\section*{Problem: approaching $n_1=2$ in the Hubbard dimer}

\textbf{Lecturer.} Two electrons share two sites, with the Hamiltonian
\begin{equation}
\hat H(v)=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1}^{2}\hat n_{i\uparrow}\hat n_{i\downarrow}+\frac{v}{2}\left(\hat n_1-\hat n_2\right),
\end{equation}
where $\hat n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$. The hopping $t=1\,\mathrm{eV}$ and the repulsion $U=4\,\mathrm{eV}$ are assumed parameters of the model. The site potentials are $\pm v/2$, with $v$ any finite real energy. Since the occupations obey $n_1+n_2=2$, the density is one number, $x=n_1-1\in[-1,1]$, and the potential energy is $vx$. Distances between densities and between potentials are $|x'-x|$ and $|v'-v|$. Define
\begin{equation}
F(x)=\min_{\Gamma\to x}\mathrm{Tr}\,\Gamma\hat H(0),\qquad E(v)=\min_{-1\le x\le 1}\left[F(x)+vx\right],
\end{equation}
where $\Gamma$ runs over the two-electron density matrices with density $x$. By the variational principle $E(v)$ is the ground-state energy, and the energy defect
\begin{equation}
D(x,v)=F(x)+vx-E(v)
\end{equation}
is nonnegative. If $D(x,v)=0$, we call $(x,v)$ a ground-state pair and $x$ ensemble $v$-representable.

\begin{enumerate}
\item[(a)] Show that $F$ is finite at $n_1=2$, but that this density belongs to no ground-state pair.
\item[(b)] Find its defect at the trial potential $v_0=-10\,\mathrm{eV}$.
\item[(c)] Prove that if $D(x_0,v_0)\le\varepsilon$ with $\varepsilon>0$, then for every $\lambda>0$ there is a ground-state pair $(x',v')$ with
\begin{equation}\label{eq:BR}
|x'-x_0|\le\lambda,\qquad |v'-v_0|\le\varepsilon/\lambda .
\end{equation}
Deduce that the representable densities are dense in the domain of $F$, the set on which $F$ is finite.
\item[(d)] Construct such pairs for $n_1=2$ with $\lambda=0.01$ and $\lambda=0.001$.
\item[(e)] Find the weakest potential that brings $n_1$ within $\lambda=0.01$ of $2$, and its behaviour as $\lambda\to0$.
\end{enumerate}

\section*{Solution}

\subsection*{(a) The boundary density}

\textbf{Student.} I doubt part (a) already. Why should a deep enough well on site 1 not hold both electrons, especially when ensembles are allowed?

\textbf{Lecturer.} Write out the Hamiltonian. Of the six two-electron states, the three triplets have $x=0$ and energy zero. The singlets are
\begin{equation}
|20\rangle=c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}|0\rangle,\quad
|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}}{\sqrt2}|0\rangle,\quad
|02\rangle=c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|0\rangle,
\end{equation}
with $x=1,0,-1$. In this basis
\begin{equation}\label{eq:H}
H(v)=\begin{pmatrix}U+v&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U-v\end{pmatrix}.
\end{equation}
Mixtures of $|20\rangle$ and $|02\rangle$ produce every $x$, so the domain of $F$ is all of $[-1,1]$. The largest eigenvalue of $\hat n_1$ is $2$, and its eigenspace is spanned by $|20\rangle$. Any weight outside that state lowers $n_1$, so $n_1=2$ forces $\Gamma=|20\rangle\langle20|$, and
\begin{equation}
F(1)=U=4\,\mathrm{eV}.
\end{equation}
If $(1,v)$ were a ground-state pair, $|20\rangle$ would be an eigenvector of $\hat H(v)$. But
\begin{equation}
\hat H(v)|20\rangle=(U+v)|20\rangle-\sqrt2\,t\,|S\rangle ,
\end{equation}
and for $t\ne0$ no choice of $v$ removes the second term.

\subsection*{(b) The defect}

\textbf{Student.} Then by how much does $|20\rangle$ miss the ground-state energy?

\textbf{Lecturer.} Put $v=-w$ with $w\ge0$. Because $|20\rangle$ is not an eigenvector, the lowest singlet eigenvalue lies strictly below its diagonal element $U-w$. Write that eigenvalue as $U-w-\eta$ with $\eta>0$. The first and third rows of the eigenvalue equation for \eqref{eq:H} then fix the eigenvector, up to normalisation, as $(a,1,b)$ with
\begin{equation}\label{eq:ab}
a=\frac{\sqrt2\,t}{\eta},\qquad b=\frac{\sqrt2\,t}{\eta+2w}.
\end{equation}
The middle row says that the eigenvalue equals $-\sqrt2\,t\,(a+b)$. This is negative, hence below the triplets, so we have the ground state, and it is nondegenerate. The same row reads
\begin{equation}\label{eq:sec}
w-U+\eta=\frac{2t^2}{\eta}+\frac{2t^2}{\eta+2w}.
\end{equation}
For $\eta>0$ the left side rises without bound and the right side falls from infinity to zero, so there is one positive root $\eta(w)$. It is the defect we want:
\begin{equation}\label{eq:E}
E(-w)=U-w-\eta(w),\qquad D(1,-w)=\eta(w).
\end{equation}
The ground state has $x=(a^2-b^2)/(1+a^2+b^2)$, so its distance from the boundary is
\begin{equation}\label{eq:delta}
\delta(w)=1-x=2-n_1=\frac{1+2b^2}{1+a^2+b^2}.
\end{equation}
At $w_0=-v_0=10\,\mathrm{eV}$, equation \eqref{eq:sec} becomes
\begin{equation}
6\,\mathrm{eV}+\eta=\frac{ 2\,\mathrm{eV}^2}{\eta}+\frac{ 2\,\mathrm{eV}^2}{\eta+20\,\mathrm{eV}},
\end{equation}
with the solution
\begin{equation}
\eta(w_0)=0.3214\,\mathrm{eV},\qquad E(v_0)=-6.321\,\mathrm{eV}.
\end{equation}
The amplitudes are $a=4.400$ and $b=0.0696$, which give $\delta(w_0)=0.0496$.

\subsection*{(c) From a finite defect to a ground-state pair}

\textbf{Student.} So $v_0$ has a ground state of its own, with $n_1=1.9504$. Why not take that pair and skip the theorem?

\textbf{Lecturer.} It satisfies \eqref{eq:BR} when $\lambda\ge\delta(w_0)$, but both tolerances in (d) are smaller than that. To force the density closer, charge a price for distance. For any $x_0\in[-1,1]$ and any $v_0$ with $D(x_0,v_0)\le\varepsilon$, set
\begin{equation}
k=\frac{\varepsilon}{\lambda},\qquad f(x)=F(x)+v_0x,\qquad G(x)=f(x)+k\,|x-x_0| .
\end{equation}
Since $\lambda$ is a pure number, $k$ is an energy. Minimising $G$ amounts to minimising the continuous function $\mathrm{Tr}\,\Gamma\hat H(v_0)+k\,|\mathrm{Tr}\,\Gamma\hat n_1-1-x_0|$ over the compact set of density matrices, so a minimiser $x'$ exists. Using $f\ge E(v_0)$ on the left and the hypothesis on the right, we get
\begin{equation}\label{eq:chain}
E(v_0)+k\,|x'-x_0|\le G(x')\le G(x_0)\le E(v_0)+\varepsilon .
\end{equation}
Hence $|x'-x_0|\le\varepsilon/k=\lambda$.

\textbf{Student.} But you minimised the wrong function. Your penalty has a kink, whereas a potential energy is linear in $x$. Why should $x'$ be a ground-state density of anything?

\textbf{Lecturer.} Here the ensembles enter. Mixing two density matrices mixes their densities and their energies linearly, so $F$ is convex, and so is $f$.

Suppose first that $x'\ne x_0$, and let $s=k\,\mathrm{sgn}(x'-x_0)$. Near $x'$ the function $G$ coincides with the convex function $f(x)+s(x-x_0)$. A local minimum of a convex function is a global one, so $x'$ minimises $F(x)+(v_0+s)x$ on the whole interval. Thus $(x',v_0+s)$ is a ground-state pair, and $|s|=k$.

\textbf{Student.} And if the minimum sits on the kink?

\textbf{Lecturer.} Then $x'=x_0$, and we examine the quotients
\begin{equation}
q(x)=\frac{f(x)-f(x_0)}{x-x_0}.
\end{equation}
The inequality $G(x)\ge G(x_0)$ gives $q\ge-k$ to the right of $x_0$ and $q\le k$ to the left. By convexity no left quotient exceeds a right quotient. There is therefore an $m\in[-k,k]$ that is at least as large as every left quotient and at most as large as every right quotient; at an end point one of these two conditions is empty. It follows that $f(x)\ge f(x_0)+m(x-x_0)$ for all $x$, so $(x_0,v_0-m)$ is a ground-state pair. In both cases $|v'-v_0|\le k=\varepsilon/\lambda$, which proves \eqref{eq:BR}.

\textbf{Student.} For denseness, don't you still need a potential that makes $\varepsilon$ small?

\textbf{Lecturer.} A finite $\varepsilon$ is enough. Take any $x_0$ in the domain of $F$ and any $v_0$. The defect is finite, so some $\varepsilon>0$ bounds it. The first bound in \eqref{eq:BR} does not contain $\varepsilon$, and letting $\lambda\to0$ produces representable densities that converge to $x_0$.

\textbf{Student.} Your minimiser came from compactness. Is the conclusion then tied to finite dimensions?

\textbf{Lecturer.} With norms in place of absolute values, \eqref{eq:BR} is the Br{\o}ndsted--Rockafellar theorem, which follows from Ekeland's variational principle. Its premises are that $F$ is proper, convex and lower semicontinuous on a Banach space of densities $\rho$, that the potentials belong to the dual space, and that $E(v)=\inf_\rho[F(\rho)+(v,\rho)]$, with $(v,\rho)$ the dual pairing. Given one $v_0$ with finite $E(v_0)$, every density in the domain of $F$ has a finite defect. The same limit $\lambda\to0$ then shows that the densities of ground-state pairs are norm dense in that domain.

\subsection*{(d) The pairs in numbers}

\textbf{Student.} That proves existence. How do I compute $x'$ without a formula for $F$?

\textbf{Lecturer.} At $x_0=1$ the penalty is linear on the whole domain, because $|x-1|=1-x$ there. Therefore
\begin{equation}\label{eq:Glin}
G(x)=F(x)+(v_0-k)\,x+k ,
\end{equation}
and its minimiser is the ground-state density of $v'=v_0-k$. Choosing $\varepsilon=\eta(w_0)$ and writing $v'=-w'$, we obtain
\begin{equation}\label{eq:wprime}
w'=w_0+\frac{\eta(w_0)}{\lambda},\qquad n_1'=2-\delta(w').
\end{equation}
For $\lambda=0.01$,
\begin{equation}
k=\frac{ 0.3214\,\mathrm{eV}}{ 0.01 }=32.14\,\mathrm{eV},\qquad v'=-42.14\,\mathrm{eV}.
\end{equation}
Equations \eqref{eq:sec} and \eqref{eq:ab} give $\eta(w')=0.05240\,\mathrm{eV}$, $a=26.99$ and $b=0.0168$. Then \eqref{eq:delta} yields
\begin{equation}
\delta(w')=0.00137<\lambda,\qquad n_1'=1.99863.
\end{equation}
To check the proof, use \eqref{eq:Glin}, which gives $G(x')=E(v')+k=U-w_0-\eta(w')$. The first three members of \eqref{eq:chain} are then
\begin{equation}
-6.277\,\mathrm{eV}\le -6.052\,\mathrm{eV}\le -6.000\,\mathrm{eV}.
\end{equation}
For $\lambda=0.001$ the same steps give $k=321.4\,\mathrm{eV}$, $v'=-331.4\,\mathrm{eV}$ and $\delta(w')=0.0000187$, again within the tolerance.

\subsection*{(e) The price in potential}

\textbf{Student.} Both densities are closer than I asked for, and the potential grows like $1/\lambda$. Is that growth real, or did your construction cause it?

\textbf{Lecturer.} Compare it with the weakest potential that works. For a nondegenerate ground state the Hellmann--Feynman theorem gives $dE/dv=x$, so \eqref{eq:E} implies
\begin{equation}\label{eq:HF}
\frac{d\eta}{dw}=-1+x=-\delta(w).
\end{equation}
By \eqref{eq:delta}, $0<\delta<2$. Thus $\eta$ falls and $\eta+2w$ rises with $w$, which means that $a$ rises and $b$ falls. The expression \eqref{eq:delta} decreases with $a^2$ and increases with $b^2$, so $\delta(w)$ decreases strictly, starting from $\delta(0)=1$. Exchanging the sites shows that positive $v$ gives $n_1<1$. For $0<\lambda<1$ the weakest potential is therefore $-w_*$, where $\delta(w_*)=\lambda$. Solving this condition together with \eqref{eq:sec} at $\lambda=0.01$ gives
\begin{equation}
w_*=18.01\,\mathrm{eV},\qquad \eta(w_*)=0.1419\,\mathrm{eV},
\end{equation}
so $w_*$ is smaller than the $42.14\,\mathrm{eV}$ found in (d).

For large $w$, multiply \eqref{eq:sec} by $\eta$:
\begin{equation}
\eta\,(w-U+\eta)=2t^2+\frac{2t^2\eta}{\eta+2w}.
\end{equation}
The right side is below $4t^2$, so $\eta<4t^2/(w-U)$ for $w>U$, and $\eta\to0$ as $w\to\infty$. The right side then tends to $2t^2$, and with \eqref{eq:ab} and \eqref{eq:delta} we find
\begin{equation}\label{eq:lim}
w\,\eta\to2t^2,\qquad w^2\delta\to2t^2 .
\end{equation}
Consequently
\begin{equation}
w_*\sim\frac{\sqrt2\,t}{\sqrt\lambda}\qquad(\lambda\to0).
\end{equation}
The divergence is real, but its least rate is $\lambda^{-1/2}$.

\textbf{Student.} Then the theorem gives the wrong power.

\textbf{Lecturer.} The power $1/\lambda$ came from holding the trial potential fixed. Minimise $w'$ in \eqref{eq:wprime} over $w_0$ instead. By \eqref{eq:HF} its derivative is $1-\delta(w_0)/\lambda$, which changes from negative to positive at $w_0=w_*$. The best value is
\begin{equation}
w'_{\min}=w_*+\frac{\eta(w_*)}{\lambda}=w_*\left[1+\frac{w_*\,\eta(w_*)}{w_*^2\,\delta(w_*)}\right].
\end{equation}
At $\lambda=0.01$ this is $32.20\,\mathrm{eV}$, or $1.79$ times $w_*$. By \eqref{eq:lim} the bracket tends to $2$ as $\lambda\to0$, so the optimised construction has the right power and an extra factor of two.

At small $\lambda$ the curve of $w'_{\min}$ runs parallel to that of $w_*$, about a factor of two above it, while the depth $w'$ built on the fixed $w_0=10\,\mathrm{eV}$ climbs more steeply, like $1/\lambda$. The plot shows these three depths against the tolerance on logarithmic axes, for $t=1\,\mathrm{eV}$ and $U=4\,\mathrm{eV}$, together with the asymptote $\sqrt2\,t/\sqrt\lambda$ that $w_*$ approaches. The curves of $w'$ and $w'_{\min}$ touch at $\lambda=\delta(w_0)=0.0496$, where our fixed trial potential is itself the best choice.

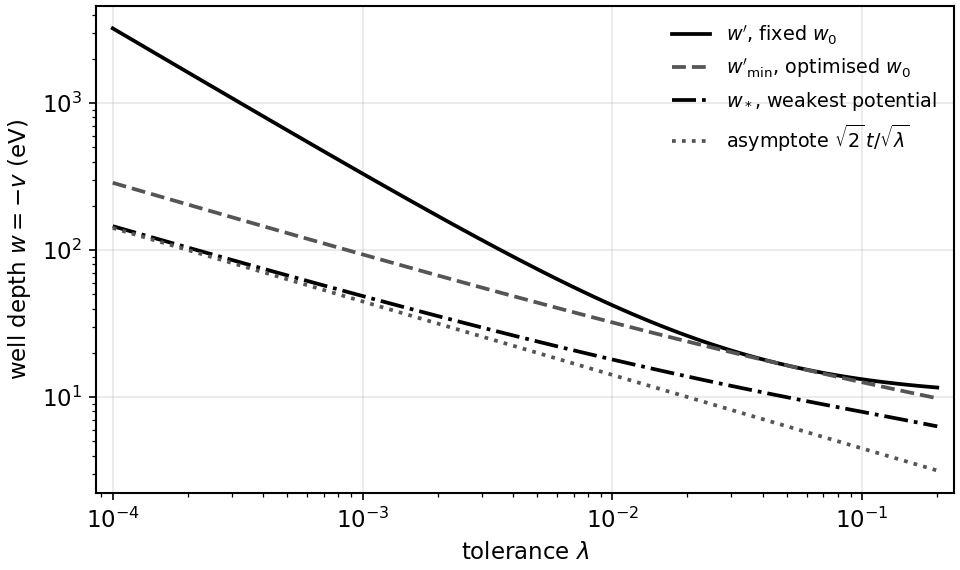

\textbf{Student.} The densities converge while their potentials diverge. How does that fit with a finite $F(1)$?

\textbf{Lecturer.} For a ground-state pair $F(x)=E(v)-vx$, so
\begin{equation}
F(1-\delta)=U-\eta-w\,\delta .
\end{equation}
The first pair of (d) has $F(x')=3.890\,\mathrm{eV}$. By \eqref{eq:lim} both $\eta$ and $w\delta$ vanish as $w\to\infty$, so $F$ tends to $F(1)=U$, and
\begin{equation}
\frac{F(1)-F(1-\delta)}{\sqrt\delta}=\frac{w\eta+w^2\delta}{w\sqrt\delta}\to2\sqrt2\,t=2.83\,\mathrm{eV}.
\end{equation}
The difference quotient $[F(1)-F(1-\delta)]/\delta$ thus diverges like $\delta^{-1/2}$. A pair $(1,-w)$ would require this quotient to stay at or below $w$ for every $\delta$, which no finite $w$ achieves.

As $w$ runs from $0$ to infinity, $\delta(w)$ takes every value in $(0,1]$, and exchanging the sites supplies the other half of the interval. For $t>0$ the representable occupations of the two-electron dimer are therefore $0<n_1<2$. They are dense in the domain $0\le n_1\le2$ of $F$, and $n_1=2$ is a limit of them that is not itself representable.